# The delta-shell potential in all partial waves

## 1. Premises and conventions

A nonrelativistic particle of mass $m$ moves in a fixed, real, spin-independent potential concentrated on a sphere of radius $a$:

$$U(r)\equiv\frac{2m}{\hbar^2}V(r)=\lambda\,\delta(r-a).$$

The strength $\lambda$ is an inverse length; $\lambda>0$ repels and $\lambda<0$ attracts. For energy $E=\hbar^2k^2/2m$ define

$$g=\lambda a,\qquad x=ka,\qquad E_a=\frac{\hbar^2}{2ma^2},\qquad E=E_a x^2 .$$

The potential is central, so the Schrödinger equation separates. With $\psi=R_l(r)Y_{lm_l}(\theta,\phi)$ and $u_l=rR_l$,

$$u_l''+\left[k^2-\frac{l(l+1)}{r^2}-\lambda\,\delta(r-a)\right]u_l=0,\qquad u_l(0)=0. \tag{1}$$

Away from the shell, $R_l$ is a combination of the spherical Bessel functions $j_l(kr)$ and $n_l(kr)$. Signs are fixed by $j_0=\sin x/x$ and $n_0=-\cos x/x$. For $x\to\infty$,

$$j_l\to\frac{\sin(x-l\pi/2)}{x},\qquad n_l\to-\frac{\cos(x-l\pi/2)}{x}.$$

Their Wronskian is

$$j_l\,n_l'-j_l'\,n_l=\frac1{x^2}. \tag{2}$$

A prime denotes the derivative with respect to the function's own argument.

The phase shift is defined, modulo $\pi$, by $u_l\propto\sin(kr-l\pi/2+\delta_l)$ at large $r$. For a central potential of finite range the partial-wave expansion gives

$$S_l=e^{2i\delta_l},\qquad \sigma=\sum_{l=0}^\infty\sigma_l,\qquad \sigma_l=\frac{4\pi}{k^2}(2l+1)\sin^2\delta_l . \tag{3}$$

## 2. Matching at the shell

The function $u_l$ is continuous at $r=a$: a step would put a derivative of a delta function into $u_l''$, and no other term of (1) could cancel it.

Integrate (1) from $a-\eta$ to $a+\eta$ and let $\eta\to0$. The bounded terms drop out, leaving

$$u_l'(a^+)-u_l'(a^-)=\lambda\,u_l(a). \tag{4}$$

Since $u_l'=R_l+rR_l'$ and $R_l$ is continuous, $R_l$ obeys the same jump condition.

Inside the shell, the condition at the origin excludes $n_l$. Outside, the asymptotic forms and the definition of $\delta_l$ fix the combination:

$$R_l(r)=\begin{cases}A_l\,j_l(kr), & r<a,\\ j_l(kr)\cos\delta_l-n_l(kr)\sin\delta_l, & r>a.\end{cases}$$

A free wave has $A_l=1$ and $\delta_l=0$. Thus $A_l^2$ is the interior probability density relative to that of a free wave of the same asymptotic amplitude.

From here on, $j_l$ and $n_l$ without an argument are taken at $x=ka$. Continuity and the jump condition, divided by $k$, read

$$j_l\cos\delta_l-n_l\sin\delta_l=A_l\,j_l, \tag{5}$$

$$j_l'\cos\delta_l-n_l'\sin\delta_l=A_l\left(j_l'+\frac gx\,j_l\right). \tag{6}$$

## 3. Phase shifts

Form $n_l'\times(5)-n_l\times(6)$ to eliminate $\sin\delta_l$, and $j_l'\times(5)-j_l\times(6)$ to eliminate $\cos\delta_l$. With (2),

$$\cos\delta_l=A_l\,(1-gx\,j_ln_l),\qquad \sin\delta_l=-A_l\,gx\,j_l^2 .$$

Take the ratio and use $gx=k\lambda a^2$:

$$\boxed{\tan\delta_l=-\frac{k\lambda a^2\,j_l^2(ka)}{1-k\lambda a^2\,j_l(ka)\,n_l(ka)}} \tag{7}$$

This holds for every $l$, every $k>0$ and every real $\lambda$.

Collect the numerator and denominator in one complex function,

$$D_l(x)=1-gx\,j_ln_l+i\,gx\,j_l^2 . \tag{8}$$

Then $e^{i\delta_l}=A_lD_l^*$, so

$$S_l=\frac{D_l^*}{D_l},\qquad A_l^2=\frac1{|D_l|^2}. \tag{9}$$

Three consequences follow.

- $D_l$ has no zero at real $x>0$, because $D_l=1$ wherever its imaginary part vanishes. Hence $A_l$ is finite and $|S_l|=1$.
- At a zero of $j_l(ka)$, $\sigma_l=0$ for any $\lambda$. The free wave has a node on the shell, and (4) requires no kink.
- To first order in $g$, $\delta_l=-gx\,j_l^2$. Weak repulsion lowers the phase and weak attraction raises it.

## 4. Low energy and the scattering length

The power series at small $x$ are, with $(-1)!!=1$,

$$j_l=\frac{x^l}{(2l+1)!!}\left[1-\frac{x^2}{2(2l+3)}+O(x^4)\right],$$

$$n_l=-\frac{(2l-1)!!}{x^{l+1}}\left[1+\frac{x^2}{2(2l-1)}+O(x^4)\right].$$

Their product gives

$$x\,j_ln_l=-\frac{1+c_lx^2+O(x^4)}{2l+1},\qquad c_l=\frac{2}{(2l-1)(2l+3)}. \tag{10}$$

Insert the leading terms in (7). For $g\neq-(2l+1)$ and $x\to0$,

$$\tan\delta_l\simeq-\frac{g}{1+g/(2l+1)}\;\frac{x^{2l+1}}{[(2l+1)!!]^2}. \tag{11}$$

For the s wave, (7) is elementary:

$$\tan\delta_0=-\frac{g\sin^2x}{x+g\sin x\cos x}.$$

Define the scattering length by $a_s=-\lim_{k\to0}(\tan\delta_0)/k$. Then

$$\boxed{a_s=\frac{a\,g}{1+g}=\frac{\lambda a^2}{1+\lambda a}} \tag{12}$$

If $g$ is not a negative odd integer, (11) gives $\sigma_l\propto k^{4l}$ in every wave, and $\sigma\to4\pi a_s^2$ as $k\to0$.

By (12), $0<a_s<a$ for repulsion, $a_s<0$ for $-1<g<0$, and $a_s>a$ for $g<-1$. The scattering length diverges at $g=-1$ and tends to $a$ for $g\to\pm\infty$.

## 5. Bound states

Put $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$, and let $y=\kappa a$ and $\nu=l+\tfrac12$. Away from the shell, (1) is solved by $\sqrt r\,I_\nu(\kappa r)$ and $\sqrt r\,K_\nu(\kappa r)$, where $I_\nu$ and $K_\nu$ are the modified Bessel functions. The solution that is regular at the origin, continuous at $a$ and decaying at infinity is

$$u_l\propto\sqrt r\times\begin{cases}I_\nu(\kappa r)\,K_\nu(y), & r<a,\\ I_\nu(y)\,K_\nu(\kappa r), & r>a.\end{cases}$$

The Wronskian $I_\nu K_\nu'-I_\nu'K_\nu=-1/y$ makes the jump in slope equal to $-\sqrt a\,\kappa/y=-1/\sqrt a$. By (4) this must equal $\lambda\sqrt a\,I_\nu K_\nu$, so

$$-g=\frac1{I_\nu(y)\,K_\nu(y)}. \tag{13}$$

Both functions are positive for $y>0$. Binding therefore requires $g<0$, and $u_l$ has no node at $r>0$.

**End values.** The limiting forms of the Bessel functions give $I_\nu K_\nu\to1/(2\nu)$ for $y\to0$ and $I_\nu K_\nu\simeq1/(2y)$ for $y\to\infty$. The right side of (13) thus runs from $2l+1$ to infinity.

**Monotonicity.** Take two values $\kappa_1,\kappa_2$ in the same wave, with strengths $\lambda_1,\lambda_2$ given by (13). Normalise their solutions $w_1,w_2$ to $w_1(a)=w_2(a)=1$. Equation (1) gives

$$(w_2w_1'-w_1w_2')'=\left[\kappa_1^2-\kappa_2^2+(\lambda_1-\lambda_2)\,\delta(r-a)\right]w_1w_2 .$$

Integrate over all $r$. The boundary terms vanish at both ends, so

$$\lambda_2-\lambda_1=(\kappa_1^2-\kappa_2^2)\int_0^\infty w_1w_2\,dr .$$

The integral is positive because neither function has a node. Hence $-g$ increases strictly with $y$.

Equation (13) therefore has one root $y>0$ if

$$\boxed{-\lambda a>2l+1} \tag{14}$$

and none otherwise. Each wave that satisfies (14) holds one level, at $E=-E_ay^2$, with $2l+1$ orbital states.

**Threshold.** At $E=0$ the solution is $(r/a)^{l+1}$ inside and $(a/r)^l$ outside. Its slope jumps by $-(2l+1)/a$, so (4) requires $g=-(2l+1)$, the pole of (11). This zero-energy solution is normalisable for $l\ge1$ and not for $l=0$.

**Shallow s level.** For $l=0$, (13) becomes

$$-g=\frac{2y}{1-e^{-2y}}=1+y+O(y^2).$$

Just beyond threshold $y\simeq-(1+g)$, and (12) gives $a_s\simeq a/y=1/\kappa$.

## 6. Resonances near threshold

Say that a phase $\varphi(E)$ resonates at $E_r$ if $\cot\varphi$ falls through zero there. Define the width by

$$\Gamma=-\frac{2}{d\cot\varphi/dE}=-\frac{4xE_a}{d\cot\varphi/dx},\qquad\text{at }x=x_r, \tag{15}$$

where $E_r=E_ax_r^2$. To linear order $\cot\varphi=2(E_r-E)/\Gamma$, which gives the Breit–Wigner form

$$\sin^2\varphi=\frac{\Gamma^2/4}{(E-E_r)^2+\Gamma^2/4}. \tag{16}$$

Apply this to $\varphi=\delta_l$. By (7), $\cot\delta_l=-(1-gx\,j_ln_l)/(gx\,j_l^2)$. At a zero of the numerator its slope is $(x\,j_ln_l)'/(x\,j_l^2)$, so

$$1-gx\,j_ln_l=0,\qquad \Gamma=-\frac{4x^2j_l^2}{(x\,j_ln_l)'}\,E_a,\qquad\text{at }x=x_r. \tag{17}$$

Let the shell just fail to bind: $\epsilon=1+g/(2l+1)$ with $0<\epsilon\ll1$. By (10),

$$1-gx\,j_ln_l=\epsilon-(1-\epsilon)\,c_lx^2+O(x^4).$$

For $l=0$ the coefficient $c_0$ is negative, and there is no zero at small $x$. For $l\ge1$ it is positive, and to leading order in $\epsilon$

$$x_r^2=\frac{(2l-1)(2l+3)}{2}\,\epsilon,\qquad \Gamma=\frac{(2l-1)(2l+1)(2l+3)}{[(2l+1)!!]^2}\,x_r^{2l+1}E_a .$$

The bound level present for $\epsilon<0$ is replaced, for small $\epsilon>0$, by a *shape resonance*. Its relative width $\Gamma/E_r\propto x_r^{2l-1}$ vanishes at threshold.

## 7. Strong shell

### Separating the hard sphere

An impenetrable sphere imposes $R_l(a)=0$. Its phase shift obeys

$$\tan\delta_l^{\rm hs}=\frac{j_l}{n_l},\qquad e^{2i\delta_l^{\rm hs}}=\frac{n_l+ij_l}{n_l-ij_l}.$$

Define $M_l^2=j_l^2+n_l^2$ and $P_l=gxM_l^2j_l-n_l$. Write (8) as $D_l=1-gx\,j_l(n_l-ij_l)$ and replace the 1 by $(n_l-ij_l)(n_l+ij_l)/M_l^2$. The result factorises:

$$D_l=-\frac{(n_l-ij_l)(P_l-ij_l)}{M_l^2}.$$

By (9), $S_l$ is the hard-sphere factor times $(P_l+ij_l)/(P_l-ij_l)$. For any $g$, therefore,

$$\delta_l=\delta_l^{\rm hs}+\delta_l^{\rm res},\qquad \cot\delta_l^{\rm res}=\frac{P_l}{j_l}=gxM_l^2-\frac{n_l}{j_l},\qquad A_l^2=\frac{M_l^2}{P_l^2+j_l^2}. \tag{18}$$

Now let $|g|\to\infty$, with either sign, at fixed $l$.

### Background

At fixed $x$ with $j_l\neq0$, $P_l$ grows in proportion to $g$. Then $\delta_l^{\rm res}=O(1/g)$ modulo $\pi$, and $A_l^2=O(1/g^2)$. The wave is expelled from the interior and scatters as from a hard sphere.

### Resonance positions

Let $z>0$ be a fixed zero of $j_l$. The energy $E_az^2$ is a level of a particle confined in a sphere of radius $a$. At $x=z$, (2) gives $j_l'(z)=-1/[z^2n_l(z)]$, so the zero is simple and $n_l(z)\ne0$.

The condition $P_l=0$ reads $j_l=n_l/(gxM_l^2)$. Expand the left side about $z$ and use $M_l^2(z)=n_l^2(z)$ on the right:

$$-\frac{x_r-z}{z^2n_l(z)}\simeq\frac1{g\,z\,n_l(z)}.$$

Hence

$$x_r=z\left(1-\frac1g\right)+O(g^{-2}). \tag{19}$$

The resonance lies below the confined level for a repulsive shell and above it for an attractive one.

### Widths

Differentiate (18) and use (2):

$$\frac{d\cot\delta_l^{\rm res}}{dx}=g\,(xM_l^2)'-\frac1{x^2j_l^2}. \tag{20}$$

At $x_r$ the last term is $-g^2M_l^4/n_l^2$, while the first is of order $g$. The slope is thus $-g^2n_l^2(z)\,[1+O(1/g)]$. It is negative for both signs of $g$, and (15) gives

$$\boxed{\Gamma=\frac{4z\,E_a}{g^2\,n_l^2(z)}\,\bigl[1+O(1/g)\bigr]} \tag{21}$$

For $l=0$, $z=p\pi$ with $p=1,2,\dots$ and $n_0^2(z)=1/z^2$, so $\Gamma\simeq4(p\pi)^3E_a/g^2$.

### Line shape

The resonance spans an interval of order $g^{-2}$ in $x$. Across it $j_l$, which is of order $1/g$, changes by a fraction of order $1/g$. The slope (20) is constant to that accuracy, so $\delta_l^{\rm res}$ follows (16).

In the same interval $\tan\delta_l^{\rm hs}=j_l/n_l=O(1/g)$. To leading order $\sigma_l$ is therefore a Breit–Wigner peak of height $4\pi(2l+1)/k^2$. It stands on the hard-sphere background of the waves that do not resonate there.

At $P_l=0$, (18) gives the interior intensity

$$A_l^2=\frac{M_l^2}{j_l^2}\simeq g^2z^2n_l^4(z).$$

The interior density, of order $g^{-2}$ between these *cavity resonances*, is of order $g^2$ on them.

## 8. Illustration: an electron on a model C₆₀ cage

Represent the cage by a fixed attractive delta shell with an assumed radius $a$ = 0.35 nm and an assumed strength $g$ = −6. The mass is that of the free electron. All results below belong to this model. Its scales are $\lambda$ = −17.1 nm⁻¹ and $E_a$ = 0.311 eV.

**Bound levels.** Since $5<-g<7$, condition (14) binds $l=0,1,2$, nine orbital states in all. The roots of (13) are:

| $l$ | Orbital states | $y=\kappa a$ | $E$ (eV) |
|---|---|---|---|
| 0 | 1 | 2.99 | −2.79 |
| 1 | 3 | 2.58 | −2.08 |
| 2 | 5 | 1.61 | −0.801 |

**Zero-energy scattering.** Equation (12) gives $a_s$ = 0.420 nm, so $\sigma\to$ 2.22 nm².

**Shape resonance.** The first unbound wave is $l=3$. Equation (17) gives $x_r$ = 1.67, that is $E_r$ = 0.871 eV, with $\Gamma$ = 0.141 eV. At this energy $\sigma_3=28\pi/k^2$ = 3.85 nm². Summing (3) through $l=10$ with the phase shifts (7) gives $\sigma$ = 5.70 nm².

A single peak near $E_r$ = 0.871 eV, due to the $l=3$ wave, rises above the nearly flat background of the other waves when $\sigma$ and $\sigma_3$ are plotted against energy for $g$ = −6 and $a$ = 0.35 nm. The Breit–Wigner form (16), with $\Gamma$ = 0.141 eV, matches $\sigma_3$ at $E_r$ but misses its asymmetry: the exact curve falls faster on the low-energy side and more slowly on the high-energy side.

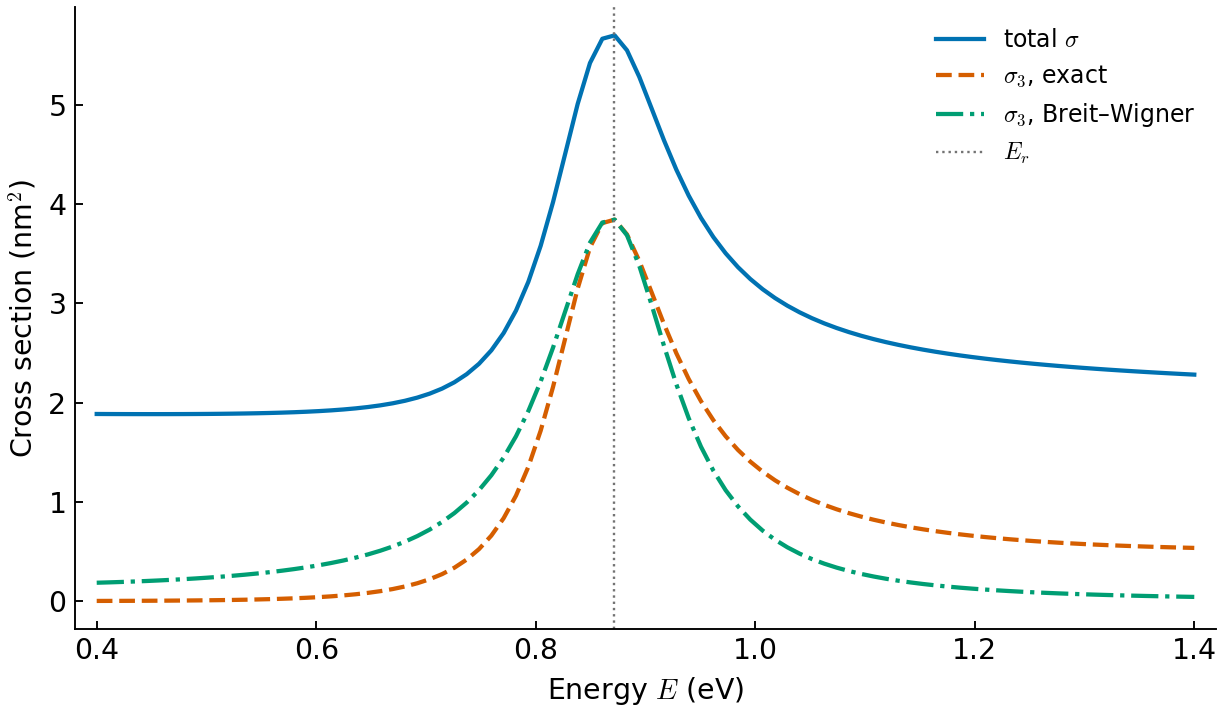

**Cavity resonance.** For $l=0$, (18) reduces to $\cot\delta_0^{\rm res}=g/x+\cot x$. The root belonging to $z=\pi$ is $x_r$ = 3.69, or $E_r$ = 4.24 eV. Equations (15) and (20) give the width of this phase as $\Gamma$ = 1.44 eV. The leading strong-shell forms (19) and (21) give $x_r$ = 3.67 and $\Gamma$ = 1.07 eV.